# Fourth-order vibrational perturbation theory for one mode

## Statement

**Conventions.** Let $q$ and $p$ be dimensionless with $[q,p]=i$. Energies, the harmonic wavenumber $\omega$ and the force constants $k_m$ share one unit. The factorials of the Taylor series are absorbed in $k_m$, so that

$$H=\frac{\omega}{2}(p^2+q^2)+\lambda k_3q^3+\lambda^2k_4q^4+\lambda^3k_5q^5+\lambda^4k_6q^6 .$$

The order of a term is its power of $\lambda$, and $\lambda=1$ is set at the end. The levels are labelled by $v=0,1,2,\dots$, and $n=v+\tfrac12$.

**Result.** The odd orders vanish, and

$$E_v=\omega n+E^{(2)}+E^{(4)}+\dots,\qquad E^{(4)}=y\,n^3+\Delta\omega\,n,$$

$$E^{(2)}=\left(\frac32k_4-\frac{15}{4}\frac{k_3^2}{\omega}\right)n^2+\frac38k_4-\frac7{16}\frac{k_3^2}{\omega},$$

$$y=\frac52k_6-\frac{35}{2}\frac{k_3k_5}{\omega}-\frac{17}{4}\frac{k_4^2}{\omega}+\frac{225}{4}\frac{k_3^2k_4}{\omega^2}-\frac{705}{16}\frac{k_3^4}{\omega^3},$$

$$\Delta\omega=\frac{25}{8}k_6-\frac{95}{8}\frac{k_3k_5}{\omega}-\frac{67}{16}\frac{k_4^2}{\omega}+\frac{459}{16}\frac{k_3^2k_4}{\omega^2}-\frac{1155}{64}\frac{k_3^4}{\omega^3}.$$

**Morse potential.** For $V=D(1-e^{-aq})^2$ with $D=\omega/(2a^2)$, the Taylor series gives

$$k_3=-\frac{\omega a}{2},\quad k_4=\frac{7\omega a^2}{24},\quad k_5=-\frac{\omega a^3}{8},\quad k_6=\frac{31\omega a^4}{720}.$$

Here $a$ plays the part of $\lambda$. Insertion yields

$$\frac{y}{\omega a^4}=\frac{31}{288}-\frac{35}{32}-\frac{833}{2304}+\frac{525}{128}-\frac{705}{256}=0,$$

$$\frac{\Delta\omega}{\omega a^4}=\frac{155}{1152}-\frac{95}{128}-\frac{3283}{9216}+\frac{1071}{512}-\frac{1155}{1024}=0 .$$

## Truncation error of a quartic force field

A quartic force field sets $k_5=k_6=0$. Since $E^{(2)}$ contains neither constant, the first error appears in fourth order. Truncated minus full energy is

$$\delta E_v=\left(\frac{35}{2}\frac{k_3k_5}{\omega}-\frac52k_6\right)n^3+\left(\frac{95}{8}\frac{k_3k_5}{\omega}-\frac{25}{8}k_6\right)n .$$

For Morse constants, with $x=a^2/2=\omega/(4D)$, this becomes

$$\delta E_v=\omega x^2\left(\frac{71}{18}n^3+\frac{175}{72}n\right),\qquad \delta E_1-\delta E_0=\frac{61}{4}\,\omega x^2 .$$

Both coefficients are positive, so in fourth order the truncation raises each level and the fundamental.

**Model.** Take the stretch of a hydrogen atom bonded to a silicon surface as one isolated Morse mode. The assumed parameters are $\omega$ = 2100 cm$^{-1}$ and $D$ = 3.5 eV, which give $x$ = 0.0186. The bound Morse levels are $\omega n-\omega xn^2$. The table lists the fourth-order error, and beside it the corresponding eigenvalue of the quartic Hamiltonian in a basis of forty oscillator functions minus the Morse level.

| Quantity | Fourth-order error / cm$^{-1}$ | Error by diagonalisation / cm$^{-1}$ |
|---|---:|---:|
| Level $v=0$ | 1.24 | 1.31 |
| Level $v=1$ | 12.3 | 14.1 |
| Level $v=2$ | 49.2 | 60.2 |
| Fundamental | 11.1 | 12.8 |

The difference between the columns is the part of the truncation error outside the fourth-order term. These numbers belong to the model with its assumed parameters.

The truncation error of the fundamental is plotted against the well depth $D$, with $\omega$ fixed at 2100 cm$^{-1}$, both in fourth order and by diagonalisation. Both errors fall as the well deepens. The fourth-order curve lies below the diagonalisation, and the gap between them narrows towards large $D$.

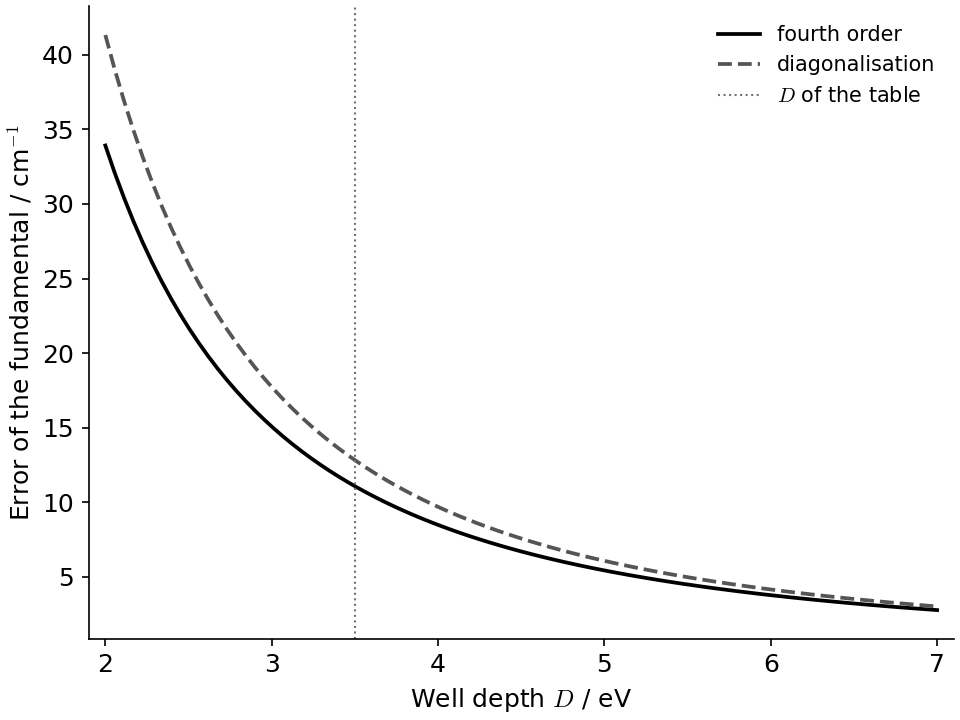

## Common preparation

Divide by $\omega$ and write $c_m=k_m/\omega$, $\varepsilon=E/\omega$ and

$$\frac H\omega=\frac{p^2}{2}+U,\qquad U=\frac{q^2}{2}+W,\qquad W=\sum_{m=3}^{6}\lambda^{m-2}c_mq^m .$$

The perturbed state is a formal series $\psi=\sum_j\lambda^j\psi_j$. Each power of $q$ couples an oscillator function to finitely many others. Hence every $\psi_j$ can be chosen as a real polynomial times $e^{-q^2/2}$.

The reflection $q\to-q$, $p\to-p$ turns $H(\lambda)$ into $H(-\lambda)$. The unperturbed levels are nondegenerate, so the series for a given $v$ is unique and $\varepsilon(\lambda)=\varepsilon(-\lambda)$. The odd orders therefore vanish, and

$$\varepsilon=n+\lambda^2\varepsilon_2+\lambda^4\varepsilon_4+\dots$$

## First derivation: moments and the Hellmann–Feynman theorem

**Moment relation.** Let $\rho=\psi^2$. From $\psi''=2(U-\varepsilon)\psi$ it follows that

$$\rho''=2\psi'^2+4(U-\varepsilon)\rho,\qquad \rho'''=8(U-\varepsilon)\rho'+4U'\rho .$$

Multiply the last equation by a polynomial $f(q)$ and integrate by parts. The Gaussian factor removes the boundary terms in each order, which leaves

$$2\langle f'(\varepsilon-U)\rangle-\langle fU'\rangle+\frac14\langle f'''\rangle=0 .$$

With $f=q^{k+1}$ and $X_k=\langle q^k\rangle$, $X_0=1$, this is the recursion

$$(k+2)X_{k+2}=2(k+1)\varepsilon X_k+\frac{(k+1)k(k-1)}{4}X_{k-2}-\sum_{m=3}^{6}\lambda^{m-2}c_m(2k+2+m)X_{k+m}.$$

The choice $f=1$, that is $k=-1$, gives

$$X_1=-\sum_m\lambda^{m-2}m\,c_mX_{m-1}.$$

**Energy relation.** The Hellmann–Feynman theorem gives $d\varepsilon/d\lambda=\sum_m(m-2)\lambda^{m-3}c_mX_m$. With an upper index for the order of a moment, the coefficients of $\lambda$ and $\lambda^3$ are

$$2\varepsilon_2=c_3X_3^{(1)}+2c_4X_4^{(0)},$$

$$4\varepsilon_4=c_3X_3^{(3)}+2c_4X_4^{(2)}+3c_5X_5^{(1)}+4c_6X_6^{(0)} .$$

**Order zero.** The recursion with $k=0,2,4$ gives

$$X_2^{(0)}=n,\qquad X_4^{(0)}=\frac32n^2+\frac38,\qquad X_6^{(0)}=\frac52n^3+\frac{25}{8}n .$$

**Order one.** The relation for $X_1$ gives $X_1^{(1)}=-3c_3n$. Then $k=1$ and $k=3$ give

$$3X_3^{(1)}=4nX_1^{(1)}-7c_3X_4^{(0)}\;\Rightarrow\; X_3^{(1)}=-c_3\left(\frac{15}{2}n^2+\frac78\right),$$

$$5X_5^{(1)}=8nX_3^{(1)}+6X_1^{(1)}-11c_3X_6^{(0)}\;\Rightarrow\; X_5^{(1)}=-c_3\left(\frac{35}{2}n^3+\frac{95}{8}n\right).$$

The energy relation now yields

$$\varepsilon_2=-c_3^2\left(\frac{15}{4}n^2+\frac7{16}\right)+c_4\left(\frac32n^2+\frac38\right).$$

**Order two.** For $k=0$,

$$2X_2^{(2)}=2\varepsilon_2-5c_3X_3^{(1)}-6c_4X_4^{(0)},$$

$$X_2^{(2)}=c_3^2\left(15n^2+\frac74\right)-c_4\left(3n^2+\frac34\right).$$

For $k=2$,

$$4X_4^{(2)}=6nX_2^{(2)}+6\varepsilon_2X_2^{(0)}-9c_3X_5^{(1)}-10c_4X_6^{(0)},$$

$$X_4^{(2)}=c_3^2\left(\frac{225}{4}n^3+\frac{459}{16}n\right)-c_4\left(\frac{17}{2}n^3+\frac{67}{8}n\right).$$

**Order three.** The relation for $X_1$ gives

$$X_1^{(3)}=-3c_3X_2^{(2)}-4c_4X_3^{(1)}-5c_5X_4^{(0)}$$

$$=-c_3^3\left(45n^2+\frac{21}{4}\right)+c_3c_4\left(39n^2+\frac{23}{4}\right)-c_5\left(\frac{15}{2}n^2+\frac{15}{8}\right).$$

For $k=1$,

$$3X_3^{(3)}=4nX_1^{(3)}+4\varepsilon_2X_1^{(1)}-7c_3X_4^{(2)}-8c_4X_5^{(1)}-9c_5X_6^{(0)},$$

$$X_3^{(3)}=-c_3^3\left(\frac{705}{4}n^3+\frac{1155}{16}n\right)+c_3c_4\left(\frac{225}{2}n^3+\frac{459}{8}n\right)-c_5\left(\frac{35}{2}n^3+\frac{95}{8}n\right).$$

**Order four.** Insert the four moments in the expression for $4\varepsilon_4$ and collect:

$$\varepsilon_4=c_6\left(\frac52n^3+\frac{25}{8}n\right)-c_3c_5\left(\frac{35}{2}n^3+\frac{95}{8}n\right)-c_4^2\left(\frac{17}{4}n^3+\frac{67}{16}n\right)$$

$$\qquad+c_3^2c_4\left(\frac{225}{4}n^3+\frac{459}{16}n\right)-c_3^4\left(\frac{705}{16}n^3+\frac{1155}{64}n\right).$$

Multiplication by $\omega$ and $c_m=k_m/\omega$ give the stated $y$ and $\Delta\omega$. $\square$

## Second derivation: contour quantisation

**Counting zeros.** Continue $q$ to the complex plane and integrate counterclockwise on a fixed circle that encloses all $v$ zeros of $\psi_0$. Put $\psi'/\psi=iS$. In order zero, $\oint\psi_0'/\psi_0\,dq=2\pi iv$. In higher orders, $\ln(\psi/\psi_0)$ has rational coefficients, so its derivative integrates to zero. Hence

$$\oint S\,dq=2\pi v .$$

**Phase-integral series.** The Schrödinger equation becomes $iS'-S^2+p^2=0$, where in this section $p=\sqrt{2(\varepsilon-U)}$ is a function of $q$. Set $S=S_0+S_1+S_2+\dots$ with $S_0=p$, each index counting the derivatives. The branch is $p\approx iq$ at large $q$ for $\lambda=0$, which matches $\psi_0'/\psi_0\approx-q$. At each order in $\lambda$ the Laurent series at large $q$ with this leading term is unique, since the difference $\delta$ of two solutions would obey a linear equation whose leading term $-2iq\,\delta$ has nothing to cancel it. A given power of $q$ receives contributions from finitely many $S_j$, so the series represents $S$ on the circle in this formal sense.

Let $A$ be the sum of the even terms and $B$ that of the odd ones. The odd part of the equation is $iA'=2AB$, so $B=\tfrac i2(\ln A)'$. Since $A$ winds once around zero as $p\approx iq$ does, $\oint B\,dq=-\pi$. Therefore

$$n=\frac1{2\pi}\oint(S_0+S_2+S_4+\dots)\,dq .$$

**The second term.** The recursion gives $S_1=ip'/(2p)$ and

$$S_2=-\frac{p''}{4p^2}+\frac{3p'^2}{8p^3}=\frac5{24}\left(\frac{U'}{p^3}\right)'+\frac{U''}{24p^3}.$$

The total derivative drops out. Because $\partial_\varepsilon(1/p)=-1/p^3$,

$$\oint S_2\,dq=-\frac1{24}\,\partial_\varepsilon\oint\frac{U''}{p}\,dq .$$

**Why two terms suffice.** Give $q$ and $p$ weight 1, $\varepsilon$ weight 2 and $c_m$ weight $2-m$. Then $S_{2r}$ has weight $1-4r$, and the coefficient of $\lambda^s$ in $\oint S_{2r}dq$ is proportional to $\varepsilon^{1-2r+s/2}$. The expansion at large $q$ contains no negative power of $\varepsilon$. For $s\le4$ and $r\ge2$ the exponent is negative, so these terms vanish.

**Reduction to averages.** Let $p_0=\sqrt{2\varepsilon-q^2}$. Its expansion at large $q$ gives the residues

$$\langle q^{2m}\rangle_c\equiv\frac1{2\pi}\oint\frac{q^{2m}}{p_0}\,dq=\binom{2m}{m}\frac{\varepsilon^m}{2^m}.$$

For $m=2,\dots,6$ the factors of $\varepsilon^m$ are $\tfrac32,\tfrac52,\tfrac{35}8,\tfrac{63}8,\tfrac{231}{16}$. The function $p$ is $p_0$ with $\varepsilon$ replaced by $\varepsilon-W$. Taylor's series in $W$ and $\partial_\varepsilon p_0=1/p_0$ give

$$J\equiv\frac1{2\pi}\oint p\,dq=\varepsilon+\sum_{j\ge1}\frac{(-1)^j}{j!}\partial_\varepsilon^{\,j-1}\langle W^j\rangle_c,$$

$$K\equiv\frac1{2\pi}\oint S_2\,dq=-\frac1{24}\sum_{j\ge0}\frac{(-1)^j}{j!}\partial_\varepsilon^{\,j+1}\langle(1+W'')W^j\rangle_c .$$

**Second order.** Collecting $\lambda^2$ gives $J_2+K_2=\alpha\varepsilon^2+\kappa$ with

$$\alpha=\frac{15}{4}c_3^2-\frac32c_4,\qquad \kappa=-\frac1{24}\left(9c_4-\frac{21}{2}c_3^2\right)=\frac7{16}c_3^2-\frac38c_4 .$$

**Fourth order.** In $J$, the terms $j=1,\dots,4$ give $J_4=\beta\varepsilon^3$ with

$$\beta=-\frac52c_6+\frac{35}{4}(c_4^2+2c_3c_5)-\frac{315}{4}c_3^2c_4+\frac{1155}{16}c_3^4 .$$

In $K$, the terms $j=0,\dots,4$ give $K_4=\mu\varepsilon$ with

$$-24\mu=90c_6-15(c_6+26c_3c_5+12c_4^2)+\frac{105}{2}(c_4^2+2c_3c_5+24c_3^2c_4)$$

$$\qquad-\frac{315}{2}(3c_3^2c_4+6c_3^4)+\frac{3465}{8}c_3^4,$$

$$\mu=-\frac{25}{8}c_6+\frac{95}{8}c_3c_5+\frac{85}{16}c_4^2-\frac{525}{16}c_3^2c_4+\frac{1365}{64}c_3^4 .$$

**Inversion.** The condition is now

$$n=\varepsilon+\lambda^2(\alpha\varepsilon^2+\kappa)+\lambda^4(\beta\varepsilon^3+\mu\varepsilon)+\dots$$

Solving order by order gives $\varepsilon_2=-(\alpha n^2+\kappa)$ and

$$\varepsilon_4=(2\alpha^2-\beta)n^3+(2\alpha\kappa-\mu)n .$$

The products are

$$2\alpha^2=\frac{225}{8}c_3^4-\frac{45}{2}c_3^2c_4+\frac92c_4^2,\qquad 2\alpha\kappa=\frac{105}{32}c_3^4-\frac{33}{8}c_3^2c_4+\frac98c_4^2 .$$

Subtraction of $\beta$ and $\mu$ gives

$$2\alpha^2-\beta=\frac52c_6-\frac{35}{2}c_3c_5-\frac{17}{4}c_4^2+\frac{225}{4}c_3^2c_4-\frac{705}{16}c_3^4,$$

$$2\alpha\kappa-\mu=\frac{25}{8}c_6-\frac{95}{8}c_3c_5-\frac{67}{16}c_4^2+\frac{459}{16}c_3^2c_4-\frac{1155}{64}c_3^4 .$$

Multiplied by $\omega$, these are $y$ and $\Delta\omega$. $\square$

## What each route assumes

**Both routes** assume one nondegenerate mode with $\omega>0$, a kinetic energy $\omega p^2/2$ with constant coefficient, and force constants ordered as $\lambda^{m-2}$. A term $k_7q^7$ would carry $\lambda^5$ and cannot enter $E^{(4)}$. The equalities hold between coefficients of formal power series, so no convergence in $\lambda$ is assumed.

**The moment route** assumes that the integrals over the real line exist in each order and that their boundary terms vanish. The polynomial-times-Gaussian form of $\psi_j$ secures both. It takes the harmonic levels $\varepsilon=n$ as input, and the Hellmann–Feynman theorem supplies the energy from the moments. It needs no complex $q$.

**The contour route** assumes that $U$ and each $\psi_j$ continue analytically to complex $q$, and that $\psi_0$ has $v$ zeros inside the circle. It uses neither normalisation nor expectation values. The harmonic levels follow from its condition at $\lambda=0$, which reads $n=\varepsilon$.